Margin comments on the coupled heat equation and Kelvin's formula

The lines under comment, for a linear thermoelastic solid at rest temperature T₀, with θ = T − T₀:

(A) C_e ∂ₜT + T₀ b_ij ∂ₜe_ij = ∂_i(k_ij ∂_jT), b_ij = c_ijkl α_kl
(B) C_p ∂ₜT + T₀ α_ij ∂ₜσ_ij = ∂_i(k_ij ∂_jT)
(C) θ = −T₀ α σ_kk / C_p (isotropic, adiabatic)

Conventions: repeated indices are summed and tension is positive. C_e and C_p are heat capacities per volume at fixed strain and at fixed stress. The stiffness c_ijkl, the bulk modulus K and Young's modulus E are isothermal. Material coefficients are constants, strains are small, and there is no plastic flow or internal heat source.

1. Beside (A): where the strain term comes from

Take the free energy per volume

ψ = ½ c_ijkl e_ij e_kl − b_ij e_ij θ − C_e θ²/(2T₀).

Its derivatives give the stress σ_ij = c_ijkl e_kl − b_ij θ and the entropy s = b_ij e_ij + C_e θ/T₀. Setting the stress to zero must return e_ij = α_ij θ, hence b_ij = c_ijkl α_kl. In an isotropic solid c_ijkl δ_kl = 3Kδ_ij, so b_ij = 3Kα δ_ij.

The entropy balance with Fourier's law is T ∂ₜs = ∂_i(k_ij ∂_jT). Replacing the prefactor T by T₀, which is the linear order in θ, gives (A).

2. Beside (B): why the heat capacity changes

Insert e_ij = S_ijkl σ_kl + α_ij θ, where S is the inverse of c, into the entropy:

s = α_ij σ_ij + (C_e/T₀ + α_ij c_ijkl α_kl) θ.

The bracket times T₀ is C_p. For an isotropic solid

C_p = C_e (1 + δ), δ = 9Kα²T₀/C_e.

The group δ is the coupling strength. With no heat flow, (B) integrates to (C). Pure shear has σ_kk = 0 and leaves the temperature unchanged at this order. A uniaxial tension σ cools by T₀ασ/C_p, and equal tension on three axes cools by three times as much.

3. Beside "C_p": weak and strong coupling

For a uniaxial stress, (C) reads θ = −T₀ασ/[C_e(1 + δ)].

Small δ: θ ≈ −(T₀ασ/C_e)(1 − δ). Writing C_e in place of C_p therefore overstates the temperature change by the fraction δ.

Large δ: θ ≈ −(σ/9Kα)(1 − 1/δ). The leading term no longer contains C_e or T₀. It makes the volume strain (σ/K)/3 + 3αθ vanish: thermal contraction cancels elastic dilation.

The crossover is δ = 1. At fixed C_e, K and T₀ the response varies with α as √δ/(1 + δ), which has its maximum there. The corresponding expansion coefficient is α* = √[C_e/(9KT₀)].

4. The system to which the numbers belong

Consider a model metal line released from a chip and held between two pads. Its axial stress swings through a range of 100 MPa at T₀ = 300 K. The assumed parameters are α = 1.5 × 10⁻⁵ 1/K, C_e = 3 × 10⁶ J/(m³ K), K = 140 GPa, E = 120 GPa, conductivity k = 300 W/(m K), density ρ = 9000 kg/m³ and length L = 0.2 mm.

They give δ = 0.0284 and C_p = 3.09 × 10⁶ J/(m³ K). The crossover coefficient α* = 8.91 × 10⁻⁵ 1/K lies above the assumed α, so the line is on the weak-coupling side.

The adiabatic temperature range is T₀αΔσ/C_p = 0.146 K, with Δσ the stress range. The line is coldest at greatest tension.

5. Beside "adiabatically": dimensional analysis

Let the stress, measured from its mean, be σ = σ₀ cos ωt, with σ₀ = Δσ/2. The sides of the line are insulated, its cross-section has one temperature, and its pads stay at T₀. The line is slender and its stress is taken as uniaxial and uniform along x.

The midpoint amplitude Θ can depend on T₀, α, σ₀, C_p, k, L and ω. These are eight quantities, counting Θ, in four independent dimensions, so four groups remain:

Θ/T₀, αT₀, σ₀/(C_pT₀), Ω = ωL²/D, with D = k/C_p.

Equation (B) reduces them further. With θ_K = T₀ασ₀/C_p, u = θ/θ_K, ξ = x/L and τ = ωt it becomes

∂u/∂τ = (1/Ω) ∂²u/∂ξ² + sin τ.

Hence Θ/θ_K is a function of Ω alone. Doubling L has the same effect on it as multiplying ω by four or dividing k by four.

6. Beside "∂_i(k_ij ∂_jT)": slow and fast cycling

Write θ = −θ_K Re[g(x) e^{iωt}]. Equation (B) with g = 0 at both pads gives

g(x) = 1 − cosh[q(x − L/2)]/cosh(qL/2), q² = iω/D.

At the midpoint g = 1 − 1/cosh z, with z = qL/2 = (1 + i)√(Ω/8).

Small Ω: expansion in z gives g = z²/2 − 5z⁴/24 + …, or

g ≈ (iΩ/8)(1 − 5iΩ/48).

The leading amplitude is T₀ασ₀ωL²/(8k). Heat capacity has dropped out, because each instant is a steady balance between elastic heating and conduction. The temperature follows −∂ₜσ, a quarter cycle ahead of −σ. The correction reduces this lead by (5/48)Ω radians.

Large Ω: g ≈ 1 − 2e^{−z}. The correction has magnitude 2 exp[−√(Ω/8)], and (C) is recovered at the midpoint.

The leading amplitudes Ω/8 and 1 meet at Ω = 8. This defines the crossover

ω_c = 8D/L².

At this point the full solution gives |g| = 0.775. For the model line the crossover frequency ω_c/2π is 3100 Hz.

The full midpoint amplitude |g| is compared with its two leading forms, Ω/8 for slow cycling and 1 for fast cycling, as a function of Ω, the only parameter on which it depends. The full curve follows Ω/8 at small Ω and stays close to 1 at large Ω. Where the two leading forms meet, it lies below both.

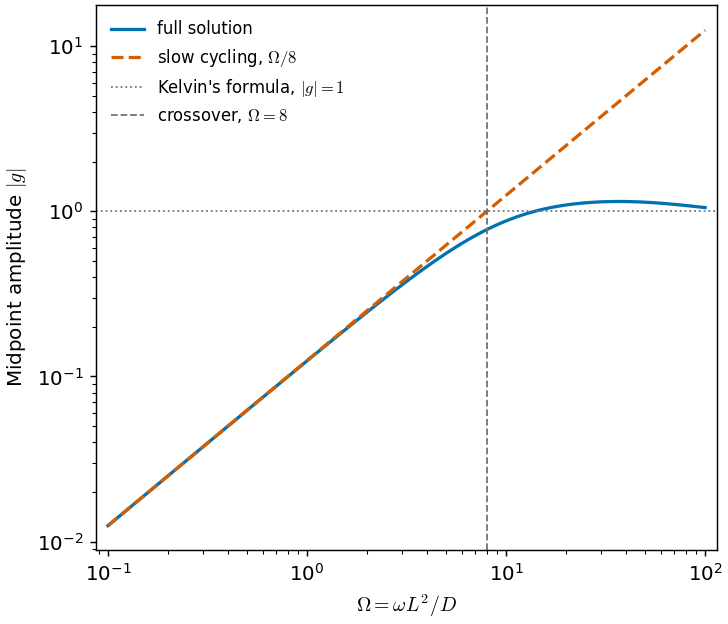

7. Beside "the temperature": midpoint and average differ

Averaging g over the length gives

ḡ = 1 − tanh z / z.

For small Ω this is iΩ/12 + Ω²/120. For large Ω it is 1 − (1 − i)/m, where m = √(Ω/2) = L/μ and μ = √(2D/ω) is the thermal diffusion length. The average therefore approaches Kelvin's value as a power of the frequency, while the midpoint approaches it exponentially. The slower correction comes from the layers of thickness μ beside the pads.

The leading amplitudes of the average meet at Ω = 12. A crossover quoted for this line must therefore name the quantity read.

8. Beside "reversible": both limits are lossless

The mean axial strain is σ/E + αθ̄, with θ̄ the length average of θ. Its work over one cycle, per volume, is

W = ∮σ de = π α σ₀ θ_K Im ḡ.

Dividing by 2π times the elastic energy σ₀²/(2E) gives the loss factor

φ = Δ_E Im ḡ, Δ_E = Eα²T₀/C_p,

Im ḡ = (sinh m − sin m)/[m(cosh m + cos m)].

Its limits are Ω/12 for slow cycling and √(2/Ω) for fast cycling. Both vanish, the first because the line stays isothermal and the second because little heat crosses to the pads within a cycle. The two limiting curves meet at Ω = 6.60, whereas the maximum of the full expression lies at Ω = 10.2. The model line has its maximum at 3930 Hz, with φ = 0.00110.

9. Beside "uniform stress": the upper edge of the window

Combine e = σ/E + αθ with (C) for an adiabatic line. The result is e = σ/E_S, with

E_S = E/(1 − Δ_E).

Inertia enters through the wave speed c = √(E_S/ρ). If equal and opposite end loads impose the stress amplitude σ₀ at both ends, the one-dimensional wave equation gives

σ(x) = σ₀ cos[ω(x − L/2)/c]/cos[ωL/(2c)].

For small ωL/c the midpoint stress, and with it the Kelvin amplitude, is raised by the factor 1 + (ωL/c)²/8. The amplitude diverges at the first resonance ω_r = πc/L, which marks the upper edge of the quasi-static range.

The window for a uniform adiabatic reading is ω_c ≪ ω ≪ ω_r. Its width is

ω_r/ω_c = πcL/(8D),

so it grows in proportion to the length. The two edges meet at L = 8D/(πc). In the model this length is 67.7 nm, and for the chosen line the window runs from 3100 Hz to 9.14 × 10⁶ Hz.

10. Beside "dT": small and large stress

Keep T in the entropy balance instead of T₀, with constant α and C_p. An adiabatic change of uniaxial stress obeys C_p dT/T = −α dσ, hence

T = T₀ exp(−ασ/C_p).

The governing group is η = ασ₀/C_p. For small η the extreme temperatures differ by 2T₀ sinh η ≈ 2T₀η(1 + η²/6). The first-order corrections at the two extremes cancel in this range. They survive as a rise of the cycle mean by T₀η²/4 and as a second harmonic of the same amplitude.

For large η the formula sends T towards zero in tension and makes it grow exponentially in compression. The crossover η = 1 requires σ₀ = C_p/α, which is 206 GPa in the model. This exceeds E, so σ₀/E would exceed one and the small-strain premise would be lost first. At the chosen load η = 2.43 × 10⁻⁴.

11. The chosen cycle at three frequencies

The midpoint temperature range is |g|T₀αΔσ/C_p. Inertia is omitted from this table.

Frequency (Hz) / Ω / |g| / temperature range (K)
100 / 0.258 / 0.0323 / 0.00471
3100 / 8 / 0.775 / 0.113
100000 / 258 / 0.994 / 0.145

The first row lies on the conduction-controlled side and the last row inside the adiabatic window. In the last row the conduction correction has magnitude 0.00680, and the inertial correction from comment 9 would be 1.48 × 10⁻⁴. Conduction is the larger of the two there.

To turn a midpoint reading into a stress range, divide the temperature range by |g|T₀α/C_p. Using (C) without |g| at the first frequency would give a stress range too small by the factor 0.0323.